**Screened Madelung correction to the single-site coherent potential approximation**

**Statement**

In a random binary alloy A₁₋ₓBₓ on a Bravais lattice, let q_A and q_B be the mean net charges of the two kinds of site. If the net charge of each site is screened on its first neighbour shell, of radius R₁, an electron on a site of species a = A, B has the mean Madelung energy

V_a = −e² q_a/R₁. (1)

The corresponding single-site electrostatic energy per atom is

E = −x(1 − x)(q_A − q_B)² e²/(2R₁). (2)

With the Wigner-Seitz radius S and the screening constant α, the same results read

V_a = −α e² q_a/S, E = −α x(1 − x)(q_A − q_B)² e²/(2S), α = S/R₁. (3)

The first-shell value of α is 0.553 for fcc and 0.569 for bcc. A self-consistent supercell gives its own α through equation (11), which then replaces S/R₁ in (3).

**Conventions**

The charge q_a is the number of surplus electrons on a site, so q_a > 0 means a negatively charged site. V_a is the potential energy of an electron. The symbol e² stands for the squared elementary charge divided by 4πε₀. The concentrations are c_A = 1 − x and c_B = x, with 0 < x < 1, and Δ = q_B − q_A. An overbar with index a denotes a mean over the sites of species a.

**Premises**

1. Sites are occupied independently, with probabilities c_A and c_B.
2. The alloy is neutral: c_A q_A + c_B q_B = 0.
3. The net charge of a site acts on other sites as a point charge at its centre.
4. Given species a on a site, the mean charges on its first shell add up to −q_a, and the mean charge on every farther site is zero.
5. The single-site energy keeps the products of species means, q_a V_a, and drops the correlation of charge and potential within a species.

**Why the uncorrected theory has no Madelung term**

In the single-site theory the surroundings of every site are the same effective medium. Its mean charge per site is c_A q_A + c_B q_B, which vanishes by premise 2. The medium therefore contributes no Madelung energy to either species. Premise 4 restores the dependence of the surrounding charge on the species at the centre.

**A charge model that satisfies premise 4**

Let sᵢ = 1 if site i holds B and sᵢ = 0 if it holds A. Let each of the z nearest-neighbour bonds transfer charge in proportion to the difference of its ends:

qᵢ = λ Σⱼ (sᵢ − sⱼ), j on the first shell of i. (4)

Each bond contributes opposite amounts to its two ends, so the total charge is zero. Since the mean of sⱼ is x, the mean charge of a site with given sᵢ is

q_a = λz(sᵢ − x). (5)

Now take a first neighbour j of this site. One of its bonds leads back to i and contributes λ(x − sᵢ) on average. Its other bonds join independently occupied sites of equal mean occupation and contribute zero. The mean charge of j is therefore λ(x − sᵢ) = −q_a/z, and the z neighbours together carry −q_a. A site beyond the first shell has no bond to i, so its mean charge is zero. This is premise 4.

**Proof of the potential**

By premises 3 and 4, the mean energy of an electron at the centre is the sum over z neighbours at the common distance R₁:

V_a = z · e²(−q_a/z)/R₁ = −e² q_a/R₁.

This is (1). A site with surplus electrons is surrounded by an electron deficit, which lowers the energy of an electron on it.

**Proof of the energy**

For point charges the interaction energy per atom is

E_M = (1/2N) Σᵢ qᵢ Vᵢ, (6)

where N is the number of sites. The factor 1/2 is needed because each pair appears once in the potential of either partner. Premise 5 replaces the mean of qᵢVᵢ over species a by q_a V_a, so that

E = ½(c_A q_A V_A + c_B q_B V_B) = −(e²/2R₁)(c_A q_A² + c_B q_B²). (7)

Neutrality and the definition of Δ give

q_A = −xΔ, q_B = (1 − x)Δ. (8)

Hence

c_A q_A² + c_B q_B² = (1 − x)x²Δ² + x(1 − x)²Δ² = x(1 − x)Δ².

Inserting this in (7) proves (2).

The potential and the energy are consistent with each other. Differentiating the last form of (7) at fixed concentrations and fixed R₁ gives ∂E/∂q_a = −c_a e² q_a/R₁ = c_a V_a. The energy functional (7) thus generates the level shift (1).

**Entry into the coherent potential condition**

Consider a one-band tight-binding alloy with site levels ε_a and species-independent hopping. The correction replaces ε_a by ε_a + V_a. Let σ be the coherent potential, F the site-diagonal element of the retarded Green function of the medium, and u_a = ε_a + V_a − σ. The single-site condition is

c_A u_A/(1 − u_A F) + c_B u_B/(1 − u_B F) = 0. (9)

The Green function on a site of species a is G_a = F/(1 − u_A F) for a = A and F/(1 − u_B F) for a = B. Because F/(1 − uF) = F + F²u/(1 − uF), condition (9) makes the mean of G_a equal to F.

At zero temperature and with two spin states, the electron number is n_a = −(2/π)∫ Im G_a dε, taken up to the Fermi energy. If Z_a electrons make the site neutral, q_a = n_a − Z_a. The Fermi energy follows from premise 2. Equations (1) and (9) and these charges are solved together.

The sum U of occupied one-electron energies contains c_A n_A V_A + c_B n_B V_B, whereas the electrostatic energy is E. The energy with this term counted correctly is therefore

U − Σ_a c_a n_a V_a + E = U − E − Σ_a c_a Z_a V_a, (10)

where n_a = Z_a + q_a and Σ_a c_a q_a V_a = 2E were used.

**The screening constant in units of S**

The Wigner-Seitz sphere has the volume per atom. Let a₀ be the cubic lattice constant.

- fcc: 4πS³/3 = a₀³/4 and R₁ = a₀/√2, so S/R₁ = √2 (3/(16π))^(1/3) = 0.553.
- bcc: 4πS³/3 = a₀³/2 and R₁ = √3 a₀/2, so S/R₁ = (2/√3)(3/(8π))^(1/3) = 0.569.

**The screening constant from a supercell**

Take a neutral periodic supercell of a Bravais lattice with self-consistent charges qᵢ. Its Madelung energies are Vᵢ = e² Σⱼ Mᵢⱼ qⱼ, where M is the periodic Madelung matrix. By translation symmetry every column of M has the same sum m. Thus Σᵢ Vᵢ = e² m Σⱼ qⱼ = 0, or c_A V̄_A + c_B V̄_B = 0.

The mean charges obey the same relation, c_A q̄_A + c_B q̄_B = 0. For q̄_A ≠ q̄_B the ratios V̄_A/q̄_A and V̄_B/q̄_B are therefore equal, and one constant serves both species:

α = −(S/e²)(V̄_B − V̄_A)/(q̄_B − q̄_A). (11)

Suppose that the sites of each species also obey a linear relation Vᵢ = k_a − g_a qᵢ. Averaging it and comparing with V̄_a = −αe²q̄_a/S gives

α = (S/e²)(g_a − k_a/q̄_a). (12)

Both slope and intercept enter, so the slope alone gives α if and only if k_a = 0.

The linear relation also gives the term dropped by premise 5. With w_a the variance of the charge within species a, the mean of qᵢVᵢ is q̄_a V̄_a − g_a w_a. The supercell energy per atom is then

E_M = −α x(1 − x)(q̄_A − q̄_B)² e²/(2S) − ½(c_A g_A w_A + c_B g_B w_B). (13)

The first term is the single-site correction (3).

**Numerical illustration: a model Al–Cu wiring metal**

Take a random fcc solid solution Al₁₋ₓCuₓ as a model wiring metal, with A = Al, B = Cu and x = 0.05. The lattice constant of 4.0 Å and the charge difference Δ = 0.2 electrons, with the surplus on Cu, are assumed parameters. First-shell screening is used.

1. The lengths are R₁ = a₀/√2 = 2.83 Å and S = 1.56 Å.
2. Equation (8) gives q_Cu = 0.190 and q_Al = −0.0100 electrons per site.
3. Equation (1) gives V_Cu = −0.967 eV and V_Al = 0.0509 eV. The correction thus changes the level difference between Cu and Al by −1.02 eV.
4. Equation (2) gives E = −4.84 meV per atom.

For this model the screened Madelung correction lowers the Cu level, raises the Al level and contributes a negative electrostatic energy.

The Cu concentration x is varied from 0 to 1 in the plot of the single-site energy E from equation (2), with the lattice constant held at 4.0 Å and Δ fixed at 0.1, 0.2 or 0.3 electrons. Each curve vanishes at the pure metals and is lowest at x = 1/2, and its depth grows as Δ².

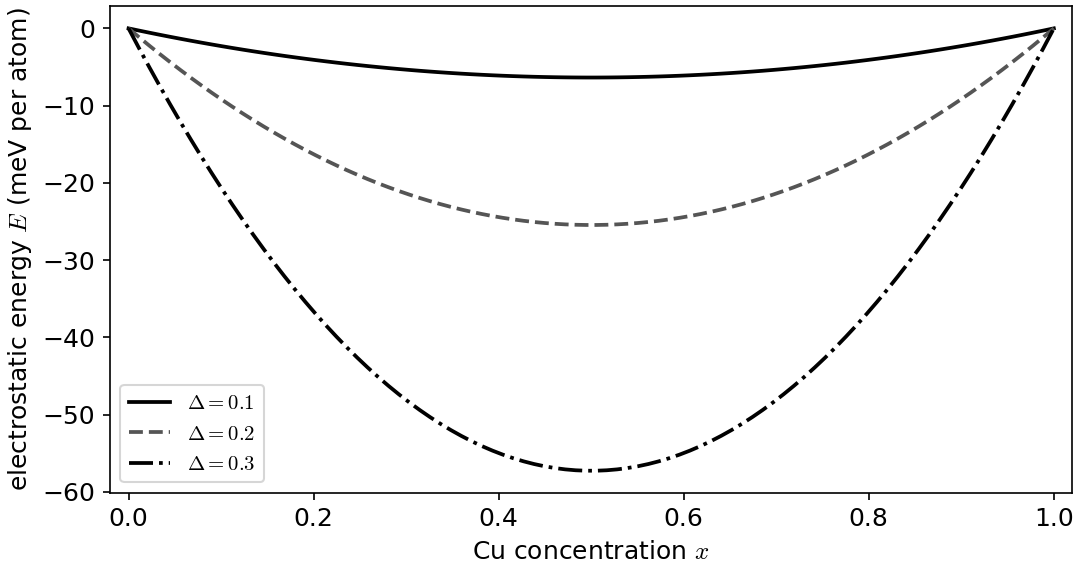

